Dear colleague,

Your released foil is a tensile silicon film of thickness $h$ = 2 µm on a silicon crystal of thickness $d$ = 6 µm, and it curls toward the film with curvature

$$\kappa=\frac{6\sigma h d\,(1-\nu^2)}{E\,(h+d)^3}.$$

Here is where this comes from and how it scales.

**Premises.** Before release the film carries a uniform in-plane stress $\sigma>0$ and the crystal carries none. Both layers have the same linear elastic constants, and strains are small. The foil rolls along $x$, with no net force or moment in that direction. Along the roll axis $y$ it is held at zero strain change. The faces are free of traction. I count $\kappa$ positive when the film is on the inside.

**Derivation.** Write $t=h+d$, and measure $z$ from the mid-plane toward the film. Release adds the strain $\varepsilon_x=\varepsilon_0-\kappa z$. With $\varepsilon_y=0$ and $\sigma_z=0$, the added stress is $M\varepsilon_x$, where $M=E/(1-\nu^2)$. The centre of the film lies at $z=d/2$, so the two balances read

$$\sigma h+M\varepsilon_0t=0,\qquad \frac{\sigma hd}{2}-\frac{M\kappa t^3}{12}=0.$$

The second gives the curvature above.

**Dimensional analysis.** The five quantities $\kappa,\sigma,M,h,d$ involve two independent dimensions, stress and length. They form three groups: $\kappa t$, $\sigma/M$ and $x_h=h/t$. Linearity fixes the power of $\sigma/M$, and the moment balance supplies the remaining function:

$$\kappa t=\frac{\sigma}{M}\,6x_h(1-x_h).$$

Exchanging $h$ and $d$ leaves the magnitude of the curl unchanged. At fixed $t$ the curl is largest for $h=d$, where $\kappa=3\sigma/(2Mt)$.

**Thickness regimes.** Expanding $(h+d)^{-3}$ in the smaller thickness ratio gives:

| Regime | Curvature with leading correction |
|---|---|
| $h\ll d$ (small $h$ or large $d$) | $\dfrac{6\sigma h}{Md^2}\left(1-\dfrac{3h}{d}\right)$ |
| $h\gg d$ (large $h$ or small $d$) | $\dfrac{6\sigma d}{Mh^2}\left(1-\dfrac{3d}{h}\right)$ |

The leading terms cross at $h=d$. The maxima lie elsewhere. At fixed $d$, setting the derivative of $h/(h+d)^3$ to zero gives $h=d/2$ and $\kappa=8\sigma/(9Md)$. At fixed $h$, the exchange symmetry gives $d=h/2$ and $\kappa=8\sigma/(9Mh)$.

Your foil has $h/d=1/3$, so the first correction cancels the whole leading term. The leading term alone is too large by a factor of 2.37. Using the total thickness avoids this trouble, because the correction then terminates:

$$\kappa=\frac{6\sigma h}{Mt^2}\left(1-\frac ht\right).$$

**Elastic constants.** At fixed $E$, the curl is proportional to $1-\nu^2$. For small $\nu$ the leading correction is $-\nu^2$. Near $\nu=1/2$, with $\delta=1/2-\nu$, the factor is $3/4+\delta-\delta^2$. It lies halfway between its values at $\nu=0$ and $\nu=1/2$ when $\nu=1/\sqrt8$, or 0.354.

For silicon I assume that $x$, $y$ and $z$ lie along the cubic axes. Setting $\sigma_z=0$ and $\varepsilon_y=0$ then gives

$$M=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad \nu=\frac{C_{12}}{C_{11}+C_{12}}.$$

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) yield $M$ = 141 GPa and $\nu$ = 0.279, below the halfway point.

**Stress, stiffness and length.** A strip of length $L$ turns through $\theta=\kappa L$. Its ends are separated by the chord

$$c=\frac{2L}{\theta}\sin\frac{\theta}{2}.$$

For small $\sigma$, small $L$ or large $M$, this becomes $c\simeq L(1-\theta^2/24)$. Toward larger $\sigma$ or $L$, or smaller $M$, the strip approaches closure at $\theta=2\pi$. With $\eta=2\pi-\theta$ small,

$$c\simeq\frac{L\eta}{2\pi}\left(1+\frac{\eta}{2\pi}\right).$$

I place the crossover at the half circle, $\theta=\pi$, which corresponds to

$$\sigma_\pi=\frac{\pi Mt^3}{6hdL}.$$

Closure needs twice this stress.

The small-strain premise sets a separate limit. The largest strain change is at the film face, with magnitude $(\sigma/M)x_h(4-3x_h)$. This never exceeds $4\sigma/(3M)$, so $\sigma\ll M$ suffices.

**Your foil.** I assume $\sigma$ = 200 MPa and a strip length $L$ = 10 mm; the results below belong to this model.

| Quantity | Value |
|---|---|
| Curvature $\kappa$ | 200 m⁻¹ |
| Radius $1/\kappa$ | 5.01 mm |
| Turning angle $\theta$ | 2.00 rad |
| Half-circle stress $\sigma_\pi$ | 315 MPa |
| Length for closure $2\pi/\kappa$ | 31.5 mm |
| Film-face strain magnitude | 0.115 % |

The strip is below the half-circle crossover. At fixed $d$, its curvature is 0.949 of the maximum, which lies at $h$ = 3 µm. At fixed $h$ and $\sigma$, the maximum lies at $d$ = 1 µm, and your curvature is 0.316 of it. Thinning the crystal from its present thickness therefore tightens the roll until $d=h/2$; further thinning opens it again.

The curvature $\kappa$ is plotted against the crystal thickness $d$, with $h$ = 2 µm, $\sigma$ = 200 MPa and $M$ = 141 GPa held fixed. From your foil's 200 m⁻¹ it rises to 631 m⁻¹ as the crystal is thinned to $d=h/2$, then drops steeply to zero as $d$ vanishes.

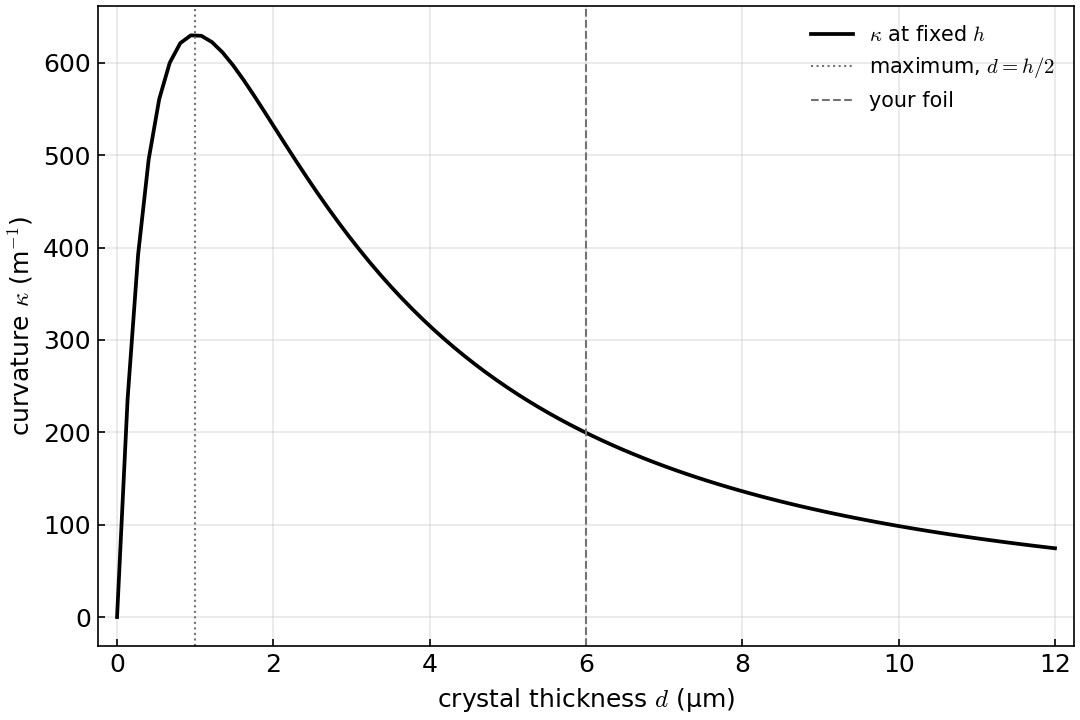

